**Neutral-impurity scattering: the Erginsoy mobility**

A neutral donor scatters a conduction electron as a hydrogen atom scatters a free electron, with the lengths and energies rescaled. The problems below turn this correspondence into a mobility.

Conventions and premises. SI units are used, and e > 0. The crystal has permittivity ε = ε_r ε₀ and one isotropic, parabolic band minimum with mass m, so an electron of wave number k has energy E = ħ²k²/2m and speed v = ħk/m. Neutral donors of density N are at rest, scatter elastically and independently of one another, and are the sole scatterers. Each consists of a fixed point charge +e and one bound electron in its ground state. Spins are unpolarised.

For hydrogen with a fixed nucleus, the momentum-transfer cross-section is taken as

σ_m = C a₀/k, with C = 20, for k a₀ below about 0.5,

where a₀ is the Bohr radius. This law is an interpolation and is the starting premise. Its behaviour as k → 0 is examined in Problem 6.

**Problem 1. From hydrogen to the donor**

Show that the donor has σ_m = C a_B/k, and find the effective Bohr radius a_B.

*Solution.* The incoming electron and the bound electron have the Hamiltonian

H = −(ħ²/2m)(∇₁² + ∇₂²) − (e²/4πε)(1/r₁ + 1/r₂ − 1/r₁₂).

Write every length as a_B times a dimensionless length, r = a_B ρ. The kinetic term then carries the factor ħ²/(m a_B²), and the Coulomb term carries e²/(4πε a_B). The two factors are equal if

a_B = 4πεħ²/(m e²).

With this choice

H = (ħ²/m a_B²) [ −½(∇₁² + ∇₂²) − 1/ρ₁ − 1/ρ₂ + 1/ρ₁₂ ],

where the derivatives in the bracket act on the scaled coordinates. The bracket contains no material parameter, so it is the same for hydrogen and for the donor. The spin statistics of the two electrons are also the same. The incoming wave exp(ikz) depends on k through q = k a_B alone. A cross-section is an area, hence

σ_m = a_B² S(q),

with one function S for both systems. The hydrogen law, written as σ_m = a₀² C/(k a₀), gives S(q) = C/q. For the donor, therefore,

σ_m = C a_B/k, for k a_B below about 0.5.

The effective Rydberg energy E_R = ħ²/(2m a_B²) translates wave number into energy: E/E_R = (k a_B)².

**Problem 2. The rate of momentum loss**

Express the momentum relaxation time τ through σ_m. Then find the largest σ_m that pure s-wave scattering allows, and compare it with the law of Problem 1.

*Solution.* An electron of speed v is scattered into the solid angle dΩ at the rate N v (dσ/dΩ) dΩ. A deflection by θ removes the fraction 1 − cos θ of its forward momentum. The transverse parts cancel in the average over azimuth. The mean momentum thus decays at the rate

1/τ = N v σ_m, σ_m = ∫ (1 − cos θ)(dσ/dΩ) dΩ.

For an s-wave with phase shift δ, dσ/dΩ = sin²δ/k². The cos θ term integrates to zero, and σ_m = 4π sin²δ/k². With unpolarised spins, the singlet and triplet channels enter with weights 1/4 and 3/4:

σ_m = (4π/k²)(¼ sin²δ_s + ¾ sin²δ_t) ≤ 4π/k².

The ratio of the law C a_B/k to this bound is C k a_B/4π. It reaches 1 at k a_B = 4π/C = 0.628. At k a_B = 0.5 the ratio is 0.796, so the law respects the s-wave bound throughout its stated range. Beyond k a_B = 4π/C it would exceed what s-waves alone can supply.

**Problem 3. A rate without energy dependence**

Insert the cross-section into the rate. How does τ depend on energy and on mass?

*Solution.* With v = ħk/m,

1/τ = N (C a_B/k)(ħk/m) = C N ħ a_B/m.

The wave number cancels: a faster electron meets more donors per unit time, but each donor presents a cross-section smaller by the same factor. Within the range of the law, τ is independent of energy. Since a_B is proportional to 1/m, the relaxation time is proportional to m².

**Problem 4. Mobility and Hall factor**

Let the electrons be nondegenerate, and apply a weak electric field **F**. Derive the mobility for a general τ(E). Add a magnetic field **B** perpendicular to **F**, find the Hall factor, and evaluate both results for the τ of Problem 3, extended to all energies.

*Solution.* Let f₀ be the Maxwell–Boltzmann distribution and f₁ the deviation linear in the electric field. In a steady state without magnetic field, the Boltzmann equation reads

−e **F**·**v** ∂f₀/∂E = −f₁/τ, so f₁ = eτ **F**·**v** ∂f₀/∂E.

Use ∂f₀/∂E = −f₀/k_BT and replace v_x² by its angular average 2E/3m. The drift velocity becomes −(e/m)⟨τ⟩**F**, and the mobility is

μ = e⟨τ⟩/m, ⟨τ⟩ = ∫₀^∞ τ x^(3/2) e^(−x) dx / Γ(5/2), x = E/k_BT.

The weight x^(3/2) combines the density of states, x^(1/2), with the factor x from v_x².

Now let **B** point along z, and set ω = eB/m. Write f₁ = **A**·**v** ∂f₀/∂E. The magnetic force turns **v** without changing E, and the Boltzmann equation becomes

**A** = eτ**F** + (eτ/m) **B** × **A**.

In the complex notation A = A_x + iA_y and F = F_x + iF_y, the cross product multiplies A by iB. Hence A = eτF/(1 − iωτ), and for electron density n the current density is

J = (n e²/m) ⟨τ/(1 − iωτ)⟩ F.

To first order in ω the inverse relation is

F = (m/n e²) [ 1/⟨τ⟩ − iω⟨τ²⟩/⟨τ⟩² ] J.

For a current along x this gives F_y = −r B J/(n e), with the Hall factor

r = ⟨τ²⟩/⟨τ⟩².

The Hall mobility, defined as the conductivity times |F_y/(B J)|, is rμ.

For the constant τ of Problem 3, ⟨τ⟩ = τ and ⟨τ²⟩ = τ², so r = 1. By contrast, an energy-independent cross-section has τ proportional to x^(−1/2) and gives r = 3π/8 = 1.18. The mobility is

μ = eτ/m = e/(C N ħ a_B) = m e³/(4πC ε ħ³ N).

With the value of C inserted,

**μ = m e³/(80 π ε ħ³ N).**

The mass in eτ/m cancels against the mass in the rate, and the remaining factor m comes from a_B. At fixed N the mobility does not depend on temperature.

**Problem 5. Phosphorus donors in silicon**

Evaluate the mobility for Si:P with N = 10¹⁷ cm⁻³ neutral donors at T = 20 K.

*Solution.* The compiled static dielectric constant of silicon is ε_r = 11.7 (Ioffe Institute, 300 K), and the model uses this value at the lower temperature too. For the single isotropic band a mass m = 0.3 m_e is assumed, where m_e is the free-electron mass. The results below belong to this hydrogenic one-band model of Si:P.

The scales of the donor are

a_B = a₀ ε_r m_e/m = 2.06 nm,
E_R = 29.8 meV.

The thermal energy is k_BT = 1.72 meV. Two electron energies show the cancellation of Problem 3:

| Quantity | E = k_BT | E = 4k_BT |
|---|---|---|
| k a_B | 0.240 | 0.481 |
| σ_m (nm²) | 354 | 177 |
| v (m/s) | 4.50 × 10⁴ | 8.99 × 10⁴ |
| N v σ_m (1/s) | 1.59 × 10¹² | 1.59 × 10¹² |

Both values of k a_B lie below 0.5. The speed doubles, the cross-section halves, and the rate stays the same. The relaxation time is τ = 6.28 × 10⁻¹³ s, and the formula of Problem 4 gives

**μ = 3680 cm²/(V s).**

Since r = 1, the Hall mobility has the same value. The result is proportional to the assumed mass: raising m by one tenth at fixed ε_r and N raises μ by one tenth.

The Boltzmann description presupposes a mean free path ℓ = vτ long enough to define k between collisions, that is, kℓ > 1. At E = k_BT the model gives ℓ = 28.2 nm and kℓ = 3.29, which meets the condition.

**Problem 6. The energy window in the silicon model**

The average ⟨τ⟩ runs over all energies, while the cross-section law has a limited range. (a) Which share of the mobility in Problem 5 comes from electrons with k a_B above 0.5? (b) A scattering length that is finite requires a finite cross-section as k → 0, whereas C a_B/k diverges. Replace the law below an assumed k a_B = 0.2 by a constant cross-section that joins it continuously, and find the change in μ.

*Solution.* (a) The upper limit corresponds to

x_m = (0.5)² E_R/k_BT = 4.33.

As τ is constant in the formula, the share beyond x_m is the share of the weight:

P = 1 − γ(5/2, x_m)/Γ(5/2) = 0.124,

where γ(s, x) = ∫₀^x t^(s−1) e^(−t) dt is the lower incomplete gamma function. If these electrons had the relaxation time gτ, with a constant factor g, the mobility would be multiplied by 1 + (g − 1)P. For g = 2 this factor is 1.12, and for g = 1/2 it is 0.938.

(b) Let x_c = (0.2)² E_R/k_BT = 0.692. Below x_c the cross-section is constant, so the rate is proportional to v, and continuity at x_c makes the relaxation time τ(x_c/x)^(1/2). The relative change of the mobility is

Δμ/μ = [ x_c^(1/2) γ(2, x_c) − γ(5/2, x_c) ]/Γ(5/2) = 0.0218.

The change is positive because the constant cross-section is smaller than C a_B/k for every x < x_c. With this replacement the model mobility becomes 3760 cm²/(V s). The divergence at k → 0 has a small effect because the weight x^(3/2) suppresses slow electrons.

The two estimates of Problem 6, the share P from part (a) and the relative change Δμ/μ from part (b), are plotted against temperature for ε_r = 11.7, m = 0.3 m_e and fixed limits k a_B = 0.5 and 0.2. As the temperature rises, P grows while Δμ/μ falls. The upper limit of the cross-section law therefore matters most for warm electrons, and its behaviour at small k matters most for cold ones.

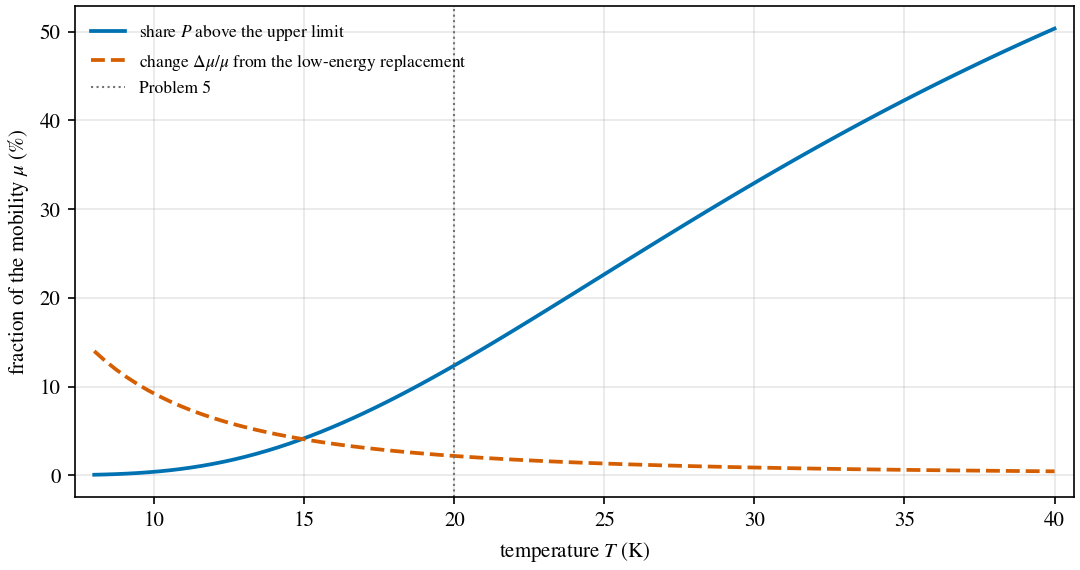

